\section*{Single-domain radius of a hard magnetic sphere}

I compare two states of a sphere of radius $R$, volume $V=4\pi R^3/3$, and call $R_{\mathrm{sd}}$ the radius at which their energies are equal. My SmCo$_5$ particle is a model: one easy axis along $x$, saturation magnetization $M_s$, exchange stiffness $A$ and anisotropy energy density $K\sin^2\psi$, with $\psi$ the angle between magnetization and $+x$. I use SI units and no applied field.

State 1 is uniform, $\mathbf M=M_s\hat{\mathbf x}$. State 2 has $\mathbf M=+M_s\hat{\mathbf x}$ for $z>0$ and $-M_s\hat{\mathbf x}$ for $z<0$, separated by a flat wall of area $\pi R^2$ and energy $\sigma$ per area. I take the wall as thin compared with $R$, so the magnetostatic energy of state 2 is that of a sharp wall. The magnetization is parallel to the plane $z=0$, so this plane carries no magnetic charge. All charge sits on the spherical surface, with density $q=\mathbf M\cdot\hat{\mathbf n}$.

What I want to establish is
\begin{equation}
R_{\mathrm{sd}}=\frac{27\pi}{4(3\pi-7)}\,\frac{\sigma}{\mu_0M_s^2}\simeq\frac{9\sigma}{\mu_0M_s^2}=\frac{36\sqrt{AK}}{\mu_0M_s^2}.
\end{equation}
The rounded form follows when the magnetostatic energy of state 2 is set to half that of state 1.

\subsection*{Route 1: surface harmonics and the wall equation}

\textbf{Wall.} Inside the wall I let $\mathbf M=M_s(\cos\psi,\sin\psi,0)$ with $\psi=\psi(z)$, running from $\pi$ at $z\to-\infty$ to $0$ at $z\to\infty$. Then $\nabla\cdot\mathbf M=0$, and
\begin{equation}
\sigma=\int_{-\infty}^{\infty}\left(A\psi'^2+K\sin^2\psi\right)dz .
\end{equation}
The Euler equation is $A\psi''=K\sin\psi\cos\psi$. Multiplying by $2\psi'$ and integrating gives $A\psi'^2=K\sin^2\psi$, the constant being zero because both sides vanish far away. With $\Delta=\sqrt{A/K}$ the solution centred at $z=0$ is $\cos\psi=\tanh(z/\Delta)$, hence
\begin{equation}
\sigma=2\int_{-\infty}^{\infty}\frac{K\,dz}{\cosh^2(z/\Delta)}=4\Delta K=4\sqrt{AK}.
\end{equation}

\textbf{Energy of a charged sphere.} I write $\mathbf H=-\nabla\Phi$. A surface charge $q_l$ of harmonic degree $l$ produces a potential varying as $r^l$ inside and $r^{-l-1}$ outside. The jump of the normal field equals $q_l$, so on the surface $\Phi_l=Rq_l/(2l+1)$. Harmonics of different degree are orthogonal, and
\begin{equation}
E=\frac{\mu_0}{2}\oint q\,\Phi\,dS=\frac{\mu_0R}{2}\sum_l\frac{1}{2l+1}\oint q_l^2\,dS .
\end{equation}
State 1 has $q=M_sn_x$, which is pure $l=1$, and $\oint n_x^2dS=4\pi R^2/3$. Therefore
\begin{equation}
E_1=\frac{2\pi}{9}\mu_0M_s^2R^3=\frac{\mu_0M_s^2V}{6}.
\end{equation}

\textbf{Two domains.} With polar axis $z$ and $u=\cos\theta$, the charge is $q=M_s\sqrt{1-u^2}\,\cos\varphi\,\mathrm{sgn}(u)$. I expand it as
\begin{equation}
q=M_s\cos\varphi\sum_l a_l\sqrt{1-u^2}\,P_l'(u).
\end{equation}
The squared norm of $\sqrt{1-u^2}P_l'$ on $-1<u<1$ is $2l(l+1)/(2l+1)$. For odd $l$ the projection vanishes by parity. For even $l$,
\begin{equation}
a_l=\frac{2l+1}{l(l+1)}J_l,\qquad J_l=\int_0^1(1-u^2)P_l'\,du .
\end{equation}
Integration by parts gives $J_l=-P_l(0)+2I_l$ with $I_l=\int_0^1uP_l\,du$. Multiplying Legendre's equation by $u$ and integrating gives $l(l+1)I_l=J_l$. Eliminating $I_l$,
\begin{equation}
J_l=-\frac{l(l+1)P_l(0)}{(l-1)(l+2)} .
\end{equation}
Inserting $a_l$ into the energy, where the $\varphi$ integral supplies a factor $\pi$, I find
\begin{equation}
E_2=\pi\mu_0M_s^2R^3\,S,\qquad S=\sum_{\mathrm{even}\ l>0}\frac{l(l+1)P_l(0)^2}{(l-1)^2(l+2)^2}.
\end{equation}

\textbf{Summing the series.} With $l=2k$ and $j=2n+2$, the partial sum is
\begin{equation}
\sum_{k=1}^{n}(\dots)=P_{2n}(0)^2\,\frac{14j^3-21j^2-5j+6}{27j^2}-\frac29 .
\end{equation}
I prove it by induction. At $n=0$ the right side is zero. Using $P_{2n-2}(0)^2=[2n/(2n-1)]^2P_{2n}(0)^2$, the difference between the right sides at $n$ and $n-1$ reduces to the term $k=n$. Wallis's product gives $nP_{2n}(0)^2\to1/\pi$, so
\begin{equation}
S=\frac{28}{27\pi}-\frac29,\qquad r\equiv\frac{E_2}{E_1}=\frac{9S}{2}=\frac{14}{3\pi}-1 .
\end{equation}
Numerically $r=0.4854$, which is the ``about half'' in the estimate.

\textbf{Balance.} Setting $E_1=rE_1+\pi R^2\sigma$ gives
\begin{equation}
R_{\mathrm{sd}}=\frac{9\sigma}{2(1-r)\mu_0M_s^2}=\frac{27\pi}{4(3\pi-7)}\frac{\sigma}{\mu_0M_s^2}.
\end{equation}
The prefactor is 8.745. Replacing $r$ by $1/2$ turns it into 9 and raises the radius by 2.9 percent. With $\sigma=4\sqrt{AK}$ the rounded result is $36\sqrt{AK}/(\mu_0M_s^2)$.

\subsection*{Route 2: pair correlations and a completed square}

\textbf{Wall.} This time I do not solve for the profile first. For any $\psi(z)$ with the same end values,
\begin{equation}
A\psi'^2+K\sin^2\psi=\left(\sqrt A\,\psi'+\sqrt K\sin\psi\right)^2-2\sqrt{AK}\,\psi'\sin\psi .
\end{equation}
The last term integrates to $2\sqrt{AK}\,[\cos\psi]_{-\infty}^{\infty}=4\sqrt{AK}$. The square cannot be negative, and it vanishes for $\psi'=-\sin\psi/\Delta$, which has a solution with the required end values. The minimum is therefore $\sigma=4\sqrt{AK}$.

\textbf{Energy from pairs of points.} I now start from the Coulomb form
\begin{equation}
E=\frac{\mu_0}{8\pi}\oint\!\oint\frac{q(\mathbf n)q(\mathbf n')}{|\mathbf r-\mathbf r'|}\,dS\,dS' .
\end{equation}
Two points with angular separation $\gamma$ are a distance $2R\sin(\gamma/2)$ apart. Let $C(\gamma)$ be the mean of $q(\mathbf n)q(\mathbf n')/M_s^2$ over all orientations of such a pair. Since $\sin\gamma/[2\sin(\gamma/2)]=\cos(\gamma/2)$,
\begin{equation}
E=\pi\mu_0M_s^2R^3\int_0^\pi C(\gamma)\cos\frac{\gamma}{2}\,d\gamma .
\end{equation}
For state 1, isotropy gives $C_1=\langle n_xn_x'\rangle=\cos\gamma/3$. The integral is $2/9$, so $E_1=2\pi\mu_0M_s^2R^3/9$.

\textbf{Correlation for two domains.} Here $C_2=\langle n_xn_x's\rangle$ with $s=\mathrm{sgn}(n_zn_z')$. Since $s$ depends on the $z$ components alone, $x$ and $y$ are equivalent, and $n_xn_x'+n_yn_y'=\cos\gamma-n_zn_z'$. Hence
\begin{equation}
C_2=\tfrac12\left(\cos\gamma\,\langle s\rangle-\langle|n_zn_z'|\rangle\right).
\end{equation}
I keep the pair fixed and average over the direction of the $z$ axis. If that axis makes an angle $\vartheta$ with the normal to the plane of the pair and has azimuth $\phi$ in that plane, then $n_zn_z'=\sin^2\vartheta\cos\phi\cos(\phi-\gamma)$. This product is negative on two azimuth intervals of length $\gamma$, so $\langle s\rangle=1-2\gamma/\pi$. With $\langle\sin^2\vartheta\rangle=2/3$,
\begin{equation}
\langle|n_zn_z'|\rangle=\frac{1}{3\pi}\int_0^{2\pi}|\cos\phi\cos(\phi-\gamma)|\,d\phi=\frac{2\sin\gamma+(\pi-2\gamma)\cos\gamma}{3\pi}.
\end{equation}
The integral follows by subtracting twice the contribution of the two negative intervals from the signed integral $\pi\cos\gamma$. Therefore
\begin{equation}
C_2=\frac13\left[\left(1-\frac{2\gamma}{\pi}\right)\cos\gamma-\frac{\sin\gamma}{\pi}\right].
\end{equation}

\textbf{Integration and balance.} The three integrals needed are
\begin{equation}
\int_0^\pi\!\cos\gamma\cos\tfrac{\gamma}{2}\,d\gamma=\frac23,\quad
\int_0^\pi\!\gamma\cos\gamma\cos\tfrac{\gamma}{2}\,d\gamma=\frac{2\pi}{3}-\frac{20}{9},\quad
\int_0^\pi\!\sin\gamma\cos\tfrac{\gamma}{2}\,d\gamma=\frac43 .
\end{equation}
They give
\begin{equation}
E_2=\left(\frac{28}{27}-\frac{2\pi}{9}\right)\mu_0M_s^2R^3 .
\end{equation}
The energy change from state 1 to state 2, wall included, is
\begin{equation}
\delta E=\pi R^2\left[\sigma-\mu_0M_s^2R\left(\frac49-\frac{28}{27\pi}\right)\right].
\end{equation}
Its zero is $R_{\mathrm{sd}}=27\pi\sigma/[4(3\pi-7)\mu_0M_s^2]$, as in Route 1. Below this radius $\delta E>0$ and the uniform state is lower; above it the two-domain state is lower. Setting $E_2=E_1/2$ instead gives $\delta E=\pi R^2(\sigma-\mu_0M_s^2R/9)$ and $R_{\mathrm{sd}}=9\sigma/(\mu_0M_s^2)$.

\subsection*{Numbers for the model particle}

I assume $\mu_0M_s=1$ T, $K=15$ J/cm$^3$ and $A=60$ meV/nm. These are round model parameters, not measured values for SmCo$_5$. They give $\sigma=0.0480$ J/m$^2$. The rounded formula yields $R_{\mathrm{sd}}=543$ nm, and the unrounded prefactor yields 528 nm.

The energy per volume $E/V$ of each state, with the wall included for two domains, is plotted against $R$ at these fixed values of $\mu_0M_s$, $K$ and $A$. The uniform state has the same $E/V$ at every radius, while the wall's share in the two-domain state falls as $1/R$. The curves cross at the unrounded $R_{\mathrm{sd}}=528$ nm, beyond which the two-domain state is lower.

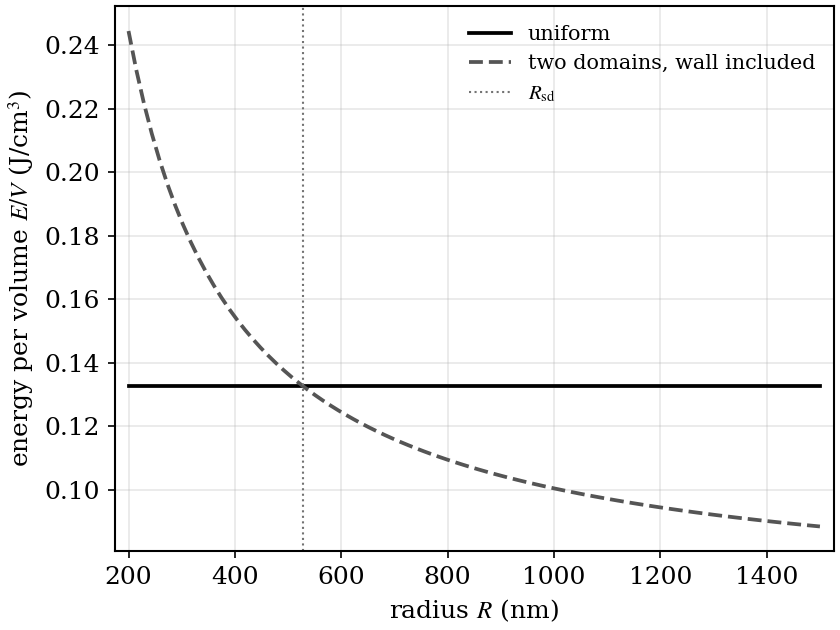

At its centre the wall turns at the rate $1/\Delta$, so I define its width as $\delta_w=\pi\Delta$, here 2.51 nm. The ratio of unrounded radius to wall width is 210, consistent with the thin-wall premise.

\subsection*{What each route assumes}

Both routes compare the same two states. They assume a spherical particle, magnetization along the easy axis inside each domain, and a flat wall through the centre. The wall has its infinite-medium energy per area, and its finite width does not enter the magnetostatic energy. This requires $R_{\mathrm{sd}}\gg\delta_w$. From the rounded formula,
\begin{equation}
\frac{R_{\mathrm{sd}}}{\delta_w}=\frac{36K}{\pi\mu_0M_s^2},
\end{equation}
so the premise demands $K\gg\pi\mu_0M_s^2/36$. The radius marks equality of energies; neither route computes the barrier between the states.

Route 1 additionally uses the surface potential of each harmonic on a sphere, and a wall profile that solves the Euler equation and becomes flat far from the wall.

Route 2 uses the Coulomb energy of surface charges and the equivalence of all orientations of a pair of points on a sphere. Its wall argument covers every profile that rotates in the wall plane between the two easy directions. It needs neither a harmonic expansion nor a solution of the second-order wall equation.